# Real level shift and its back correction

## 1. Premises

I work in a finite-dimensional space of many-electron functions, with a real symmetric Hamiltonian $H$ and real coefficients. The reference $|0\rangle$ is a normalised function, in general a combination of several configurations, with energy $E_{\rm ref}=\langle 0|H|0\rangle$. I treat one reference at a time and keep its coefficients fixed.

Three orthogonal projectors divide the space. The first is $P=|0\rangle\langle 0|$. The second, $Q$, projects on the first-order space, which I choose orthogonal to $|0\rangle$ and large enough to contain $(1-P)H|0\rangle$. The third is $R=1-P-Q$. From a real symmetric operator $F$, such as a Fock operator built from the reference density, I define

$$H_0=PFP+QFQ+RFR,\qquad W=H-H_0. \tag{1}$$

Then $H_0|0\rangle=E_0|0\rangle$ with $E_0=\langle 0|F|0\rangle$. The first-order energy is $E_1=\langle 0|W|0\rangle$, so that $E_0+E_1=E_{\rm ref}$.

As a basis of the first-order space I take orthonormal eigenvectors $|k\rangle$ of $QFQ$ and call them perturbers. Each has a denominator and a coupling,

$$D_k=\langle k|F|k\rangle-E_0,\qquad V_k=\langle k|H|0\rangle. \tag{2}$$

These premises leave the sign and size of $D_k$ open. Perturbers with $V_k=0$ get zero amplitude and are left out of the sums, and I assume that at least one remains. I use intermediate normalisation, so the corrections to the wavefunction are orthogonal to $|0\rangle$.

The shift $\varepsilon$ is a positive real number, the same for all perturbers, with $D_k+\varepsilon\neq0$ for every $k$. Wherever an unshifted amplitude or energy appears, I also require $D_k\neq0$.

## 2. The unshifted problem

The first-order equation of Rayleigh–Schrödinger theory is

$$(H_0-E_0)|1\rangle=-(W-E_1)|0\rangle=-QH|0\rangle. \tag{3}$$

The last step follows from $(W-E_1)|0\rangle=(H-E_{\rm ref})|0\rangle=(1-P)H|0\rangle$ and my choice of $Q$. Since $H_0$ is block diagonal and the right side lies in the first-order space, I write $|1\rangle=\sum_k t_k|k\rangle$. Projection on $\langle k|$ gives $D_kt_k=-V_k$.

The second-order equation is $(H_0-E_0)|2\rangle+(W-E_1)|1\rangle=E_2|0\rangle$. Projection on $\langle 0|$ removes the first term and leaves $E_2=\langle 0|W|1\rangle=\sum_kV_kt_k$. Marking zero shift by the argument $0$, I have

$$E_2(0)=-\sum_k\frac{V_k^2}{D_k}. \tag{4}$$

For an arbitrary trial function $|t\rangle=\sum_kt_k|k\rangle$, the unshifted Hylleraas functional is

$$J[t]=\langle t|H_0-E_0|t\rangle+2\langle t|H|0\rangle=\sum_k\left(D_kt_k^2+2V_kt_k\right). \tag{5}$$

Completing the square in each term gives

$$J[t]=E_2(0)+\sum_kD_k\left(t_k+\frac{V_k}{D_k}\right)^2. \tag{6}$$

Thus $J$ is stationary at the unshifted amplitudes, where it equals $E_2(0)$, and an error in the amplitudes enters it quadratically. If all $D_k$ are positive, the stationary point is a minimum.

Each term of (4) has a pole at $D_k=0$. To see what the pole means, I take a reference and a single perturber with Hamiltonian matrix

$$\begin{pmatrix}0&V\\ V&D\end{pmatrix}.$$

Its eigenvalues obey $\lambda(\lambda-D)=V^2$. The root that vanishes as $V\to0$ has magnitude

$$|\lambda|=\sqrt{D^2/4+V^2}-|D|/2\le|V|, \tag{7}$$

because the square root is at most $|D|/2+|V|$. The second-order term $-V^2/D$ exceeds this bound in magnitude when $|D|<|V|$, and it diverges as $D\to0$ while both eigenvalues stay finite. I call a perturber with $|D_k|<|V_k|$ an intruder.

## 3. The shifted amplitudes

I add $\varepsilon Q$ to the zeroth-order operator and subtract it from the perturbation:

$$H=(H_0+\varepsilon Q)+(W-\varepsilon Q). \tag{8}$$

Because $Q|0\rangle=0$, this leaves $E_0$, $E_1$ and the right side of (3) unchanged. On the left side every denominator rises by $\varepsilon$:

$$(D_k+\varepsilon)\,t_k=-V_k,\qquad t_k(\varepsilon)=-\frac{V_k}{D_k+\varepsilon}. \tag{9}$$

From here on $|1\rangle$ denotes the first-order function with these amplitudes. Since $\langle 0|Q=0$, the second-order energy $\langle 0|W-\varepsilon Q|1\rangle$ is still $\sum_kV_kt_k$. This energy and the squared norm of $|1\rangle$ are

$$E_2(\varepsilon)=-\sum_k\frac{V_k^2}{D_k+\varepsilon},\qquad N(\varepsilon)=\langle 1|1\rangle=\sum_k\frac{V_k^2}{(D_k+\varepsilon)^2}. \tag{10}$$

Both are finite at $D_k=0$. The shift also changes the terms whose denominators are large, and I next remove the part of that change which is linear in $\varepsilon$.

## 4. The back correction

Equation (6) makes $J$ insensitive to amplitude errors at first order, so I evaluate the unshifted functional at the shifted amplitudes. Multiplying the first equation of (9) by $t_k$ and summing over $k$ gives

$$\sum_kD_kt_k^2+\varepsilon N(\varepsilon)=-\sum_kV_kt_k=-E_2(\varepsilon).$$

The quadratic part of (5) is therefore $-E_2(\varepsilon)-\varepsilon N(\varepsilon)$, and its linear part is $2E_2(\varepsilon)$. Their sum defines the corrected energy:

$$\boxed{E_c(\varepsilon)\equiv E_2(\varepsilon)-\varepsilon\langle 1|1\rangle=J[t(\varepsilon)].} \tag{11}$$

I did not divide by $D_k$, so (11) holds even when a denominator vanishes.

The identity does not depend on the diagonal basis. In any linearly independent basis of the first-order space, let $A$ be the matrix of $H_0-E_0$, $S$ the overlap matrix and $v$ the vector of couplings. The shifted equation is $(A+\varepsilon S)t=-v$, and multiplication by $t^{\mathsf T}$ gives

$$t^{\mathsf T}At+2v^{\mathsf T}t=v^{\mathsf T}t-\varepsilon\,t^{\mathsf T}St,$$

which is (11) again.

The weight of the reference in the normalised form of $|0\rangle+|1\rangle$ is $w=1/(1+N)$, so the correction can also be written $-\varepsilon(1/w-1)$. Its place in the perturbation series follows from the third-order energy of the partition (8),

$$\langle 1|W-\varepsilon Q-E_1|1\rangle=\langle 1|W-E_1|1\rangle-\varepsilon N.$$

The back correction is the part of this third-order energy that comes from the compensating operator $-\varepsilon Q$.

To obtain the termwise form I insert (10) into (11). Then $E_c=\sum_kf_k$, with

$$f_k=-\frac{V_k^2}{D_k+\varepsilon}-\frac{\varepsilon V_k^2}{(D_k+\varepsilon)^2}=-V_k^2\,\frac{D_k+2\varepsilon}{(D_k+\varepsilon)^2}. \tag{12}$$

For $D_k\neq0$ I multiply numerator and denominator by $D_k$ and use $D_k(D_k+2\varepsilon)=(D_k+\varepsilon)^2-\varepsilon^2$:

$$\boxed{f_k=-\frac{V_k^2}{D_k}\left[1-\frac{\varepsilon^2}{(D_k+\varepsilon)^2}\right].} \tag{13}$$

## 5. The residual error

I measure the error from the unshifted second-order energy (4). With $r_k=\varepsilon/(D_k+\varepsilon)$, the shifted amplitude is $t_k=-(V_k/D_k)(1-r_k)$, so $r_k$ is the fraction of the amplitude that the shift removes. Subtracting (4) from the energy in (10), and from the sum of the terms (13), gives

$$E_2(\varepsilon)-E_2(0)=\sum_k\frac{V_k^2}{D_k}\,r_k,\qquad E_c(\varepsilon)-E_2(0)=\sum_k\frac{V_k^2}{D_k}\,r_k^2. \tag{14}$$

The second equation also follows from (6), since $t_k+V_k/D_k=r_kV_k/D_k$. The back correction thus squares the relative error of each term. For $\varepsilon<|D_k|$ the geometric series gives

$$r_k=\frac{\varepsilon}{D_k}-\frac{\varepsilon^2}{D_k^2}+\dots,\qquad r_k^2=\frac{\varepsilon^2}{D_k^2}-2\,\frac{\varepsilon^3}{D_k^3}+\dots \tag{15}$$

The relative error is of first order in $\varepsilon/D_k$ before the correction and of second order after it.

If every $D_k$ is positive, then $0<r_k<1$ and $r_k<\varepsilon/D_k$. Equation (14) then yields an ordering and a bound:

$$E_2(0)<E_c(\varepsilon)<E_2(\varepsilon),\qquad E_c(\varepsilon)-E_2(0)<\varepsilon^2\sum_k\frac{V_k^2}{D_k^3}. \tag{16}$$

Differentiating (10) shows that $dE_2/d\varepsilon=N$. Hence $E_c=E_2-\varepsilon\,dE_2/d\varepsilon$, which is the tangent to $E_2(\varepsilon)$ extrapolated to zero shift. In the derivative of $E_c$ the two terms $\pm N$ cancel, leaving

$$\frac{dE_c}{d\varepsilon}=-\varepsilon\frac{dN}{d\varepsilon}=2\varepsilon\sum_k\frac{V_k^2}{(D_k+\varepsilon)^3}. \tag{17}$$

When no $D_k$ vanishes, the corrected energy therefore starts with zero slope at $\varepsilon=0$, whereas the uncorrected energy starts with slope $N(0)>0$.

## 6. Where the pole goes

I now fix $V$ and $\varepsilon$ and regard one term of (12) as a function $f(D)$. At $D=0$ the bracket in (13) vanishes and cancels the old pole. Equation (12) gives

$$f(0)=-\frac{2V^2}{\varepsilon},\qquad \frac{df}{dD}=V^2\,\frac{D+3\varepsilon}{(D+\varepsilon)^3}. \tag{18}$$

The value at $D=0$ is twice the uncorrected shifted term $-V^2/\varepsilon$. For $D\ge0$ the function is negative and increasing, so $|f|\le2V^2/\varepsilon$. A shift $\varepsilon\ge2|V|$ therefore keeps the term within the bound $|V|$ of (7) for all $D\ge0$.

The singularity has moved to $D=-\varepsilon$. By the first form in (12), the uncorrected term has a simple pole there, and the correction adds a double pole with coefficient $-\varepsilon V^2$. Consequently $f\to-\infty$ from both sides.

For $-2\varepsilon<D<0$, away from the pole itself, $|D+\varepsilon|<\varepsilon$ and so $|r|>1$. In this interval (14) shows that the correction takes the term farther from its unshifted value. To control the sum when some denominators are negative, I can choose the shift so that $D_k+\varepsilon\ge g$ for all $k$, with some margin $g>0$. Equation (12) then bounds each term:

$$|f_k|\le V_k^2\left(\frac1g+\frac{\varepsilon}{g^2}\right).$$

## 7. Illustration: a model of the d¹⁰s and d⁹s² states of Cu

I take a model of a copper atom with two uncoupled references, $a$ for $3d^{10}4s$ and $b$ for $3d^94s^2$, each with its own perturbers. All its parameters are assumed values, and the results belong to the model, not to the real atom.

For each state, $H-E_{\rm ref}$ is a matrix whose diagonal holds $0$ for the reference and $D_k$ for the perturbers. The couplings $V_k$ fill the rest of the first row and column, and the other elements vanish. Its diagonal part is $H_0-E_0$. I assume a reference gap $\Delta_{\rm ref}=E_{\rm ref}^b-E_{\rm ref}^a$ of 1 eV and give each state three regular perturbers:

| $k$ | $D_k$ (eV), both states | $V_{a,k}$ (eV) | $V_{b,k}$ (eV) |
|---|---|---|---|
| 1 | 10 | 2 | 1 |
| 2 | 20 | 3 | 2 |
| 3 | 40 | 4 | 3 |

State $b$ also has an intruder, with an assumed denominator $D_x$ of 0.001 eV and an assumed coupling $V_x$ of 0.02 eV.

State $a$ meets the premise of (16). At a shift of 1 eV its energies $E_2(0)$, $E_c$ and $E_2(\varepsilon)$ are -1.2500 eV, -1.2454 eV and -1.1825 eV, in the derived order. The residual error of 4.56 meV lies below the bound of 5.38 meV.

In state $b$ the intruder adds −400 meV to the unshifted second-order energy. Diagonalising the matrix of that state with and without $V_x$, I find that the intruder changes the lowest eigenvalue by −0.760 meV. I therefore take as my target the second-order gap without the intruder, $\Delta_{\rm reg}$, which is 1.7250 eV.

With the intruder included, I compute the shifted gap $\Delta_s=\Delta_{\rm ref}+E_2^b(\varepsilon)-E_2^a(\varepsilon)$ and the corrected gap $\Delta_c=\Delta_{\rm ref}+E_c^b(\varepsilon)-E_c^a(\varepsilon)$, using the same shift for both states:

| $\varepsilon$ (eV) | $\Delta_s$ (eV) | $\Delta_c$ (eV) | $\Delta_s-\Delta_{\rm reg}$ (meV) | $\Delta_c-\Delta_{\rm reg}$ (meV) |
|---|---|---|---|---|
| 0 | 1.3250 | 1.3250 | -400.0 | -400.0 |
| 0.05 | 1.7148 | 1.7095 | -10.2 | -15.5 |
| 0.2 | 1.7138 | 1.7209 | -11.2 | -4.1 |
| 1 | 1.6812 | 1.7211 | -43.8 | -3.9 |
| 5 | 1.5555 | 1.6793 | -169.5 | -45.7 |

At the three largest shifts the correction brings the gap closer to the target. At the smallest nonzero shift it moves the gap away, because it multiplies the intruder term by $(D_x+2\varepsilon)/(D_x+\varepsilon)$, here 1.98, and this outweighs the gain on the regular terms.

To find the best shift I put $U_k=V_{a,k}^2-V_{b,k}^2$, which is positive for all three regular perturbers. Equations (12) and (14) give

$$\Delta_c-\Delta_{\rm reg}=-\sum_{k=1}^{3}\frac{U_k}{D_k}\,\frac{\varepsilon^2}{(D_k+\varepsilon)^2}-V_x^2\,\frac{D_x+2\varepsilon}{(D_x+\varepsilon)^2}. \tag{19}$$

Both contributions are negative. By (17), their sum is stationary at a positive shift when

$$\sum_{k=1}^{3}U_k\left(\frac{D_x+\varepsilon}{D_k+\varepsilon}\right)^3=V_x^2. \tag{20}$$

The left side increases with $\varepsilon$ because $D_k>D_x$, so there is at most one root. The gap $\Delta_c$ rises below that root and falls above it, so the root gives the smallest deviation from the target. Solving (20), I find a shift of 0.495 eV. There the corrected gap deviates by −2.45 meV and the uncorrected gap by −23.1 meV.

The corrected deviation $|\Delta_c-\Delta_{\rm reg}|$ drops below the uncorrected one, $|\Delta_s-\Delta_{\rm reg}|$, just where the latter has its minimum, as the relation $E_c=E_2-\varepsilon\,dE_2/d\varepsilon$ requires. I plot both against the shift, with $D_x$ fixed at 0.001 eV and $V_x$ at 0.02 eV, together with the magnitude of the intruder term of (19). That term accounts for nearly all of the corrected deviation at small shifts, while the regular perturbers take over beyond the best shift of 0.495 eV.

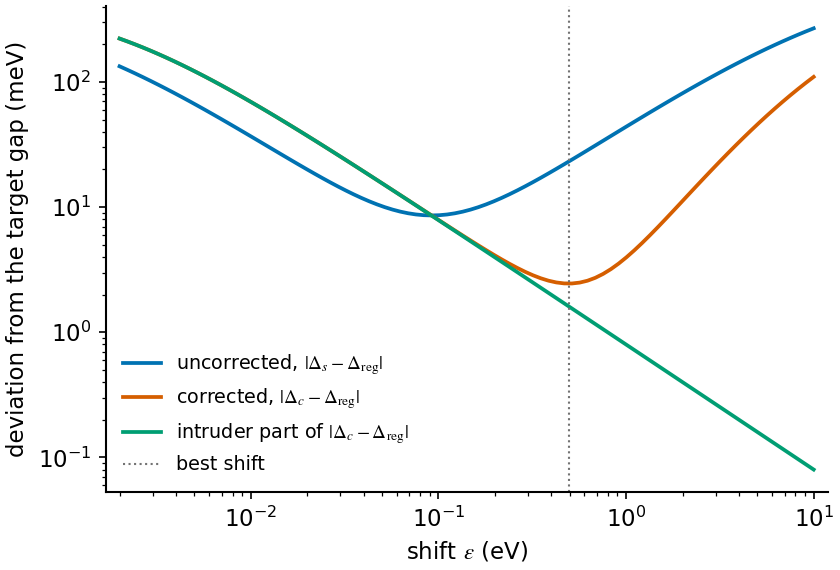

Finally I keep the shift at 1 eV and move the extra perturber to an assumed denominator of −0.99 eV, close to $-\varepsilon$. It is then no intruder in the unshifted problem, where it contributes 0.404 meV. The displaced pole raises the magnitude of its contribution, which becomes −40 meV with the shift and −4.04 eV with the shift and the back correction.